# Why hot electrons stop cooling when the phonons share their temperature

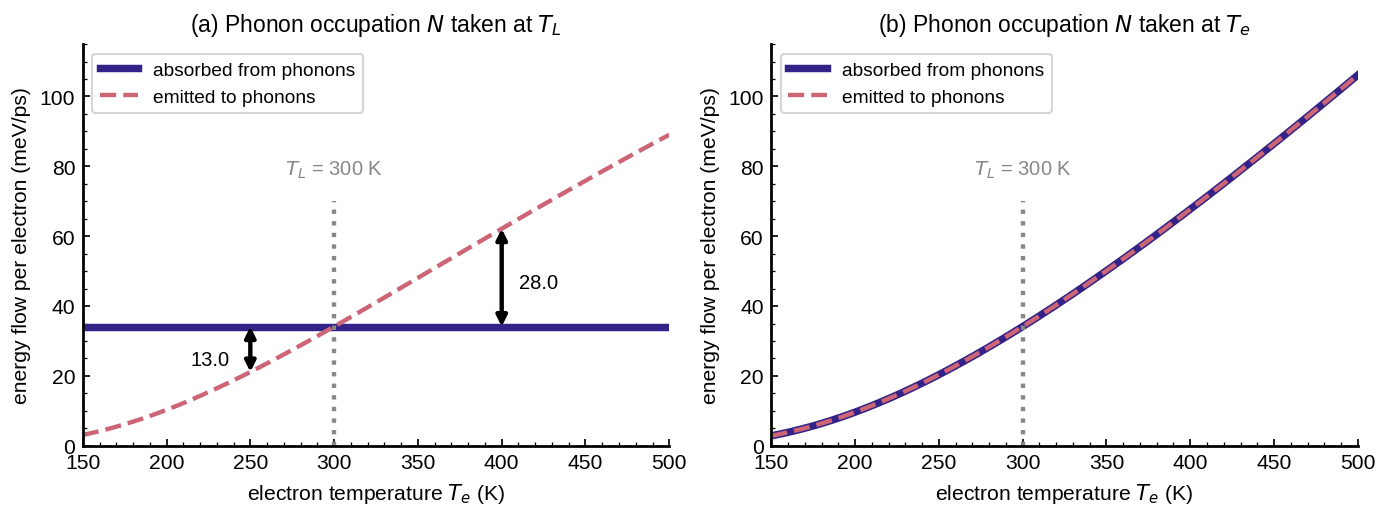

**Nandini:** Panel (b) says that this phonon can't cool the electrons at all. Whatever they emit, they absorb again, at every electron temperature $T_e$. And the lattice is marked at $T_L = 300$ K, as in (a).

**Matteo:** I think (b) shows something else: phonons that are as hot as the electrons. The dotted line marks 300 K, but the phonons don't stay there.

**Nandini:** How would I see that? It's the same model in both panels: a 3 nm silicon film, one electron subband, one 62 meV phonon, thermal electrons.

**Matteo:** Follow the dark blue line. In this model every electron absorbs at the same rate, however energetic it is, so absorption depends only on the number of phonons per mode, $N$. In (a) the blue line is flat: $N$ is fixed. In (b) it climbs, and heating the electrons alone can't make it do that.

**Nandini:** So the phonons have been heated along with them. But more phonons also stimulate more emission. Why does the gap close?

**Matteo:** Compare the panels at 400 K. The dashed curve goes from about 62 to 68 meV/ps. Now do the same for blue.

**Nandini:** It has doubled. It gains about 34 and the dashed curve only 6, which removes exactly the 28 written beside the arrow.

**Matteo:** Absorption is proportional to $N$, emission to $N+1$. The 1 is spontaneous emission, which needs no phonons. With $N$ near 0.1 at 300 K, doubling it doubles absorption but raises emission by only about a tenth.

**Nandini:** That explains a smaller gap. Why exactly zero?

**Matteo:** Only electrons above the phonon energy $\hbar\omega$ can emit, a fraction $e^{-\hbar\omega/k_BT_e}$ of them. The flows balance when that fraction equals $N/(N+1)$, which for thermal phonons is the same exponential at the phonon temperature. So the two temperatures must match. Panel (a) meets that condition once, panel (b) everywhere.

**Nandini:** Then the crossing in (a) isn't a place where the exchange stops. Its height is the traffic in each direction.

**Matteo:** Yes, about 34 meV/ps each way. At 400 K in (a), absorption is still 34 but emission has risen to 62. The net loss is the part of emission that absorption doesn't pay back.

**Nandini:** So for a film whose lattice really stays at 300 K, I take the loss from (a). When would (b) matter?

**Matteo:** As a limit. If emitted phonons decay slowly, $N$ rises above its lattice value and the loss shrinks; if $N$ reached the value set by $T_e$, this channel would shut. Only this channel, though: a real film also loses heat through others, notably vibrations at the oxide surfaces.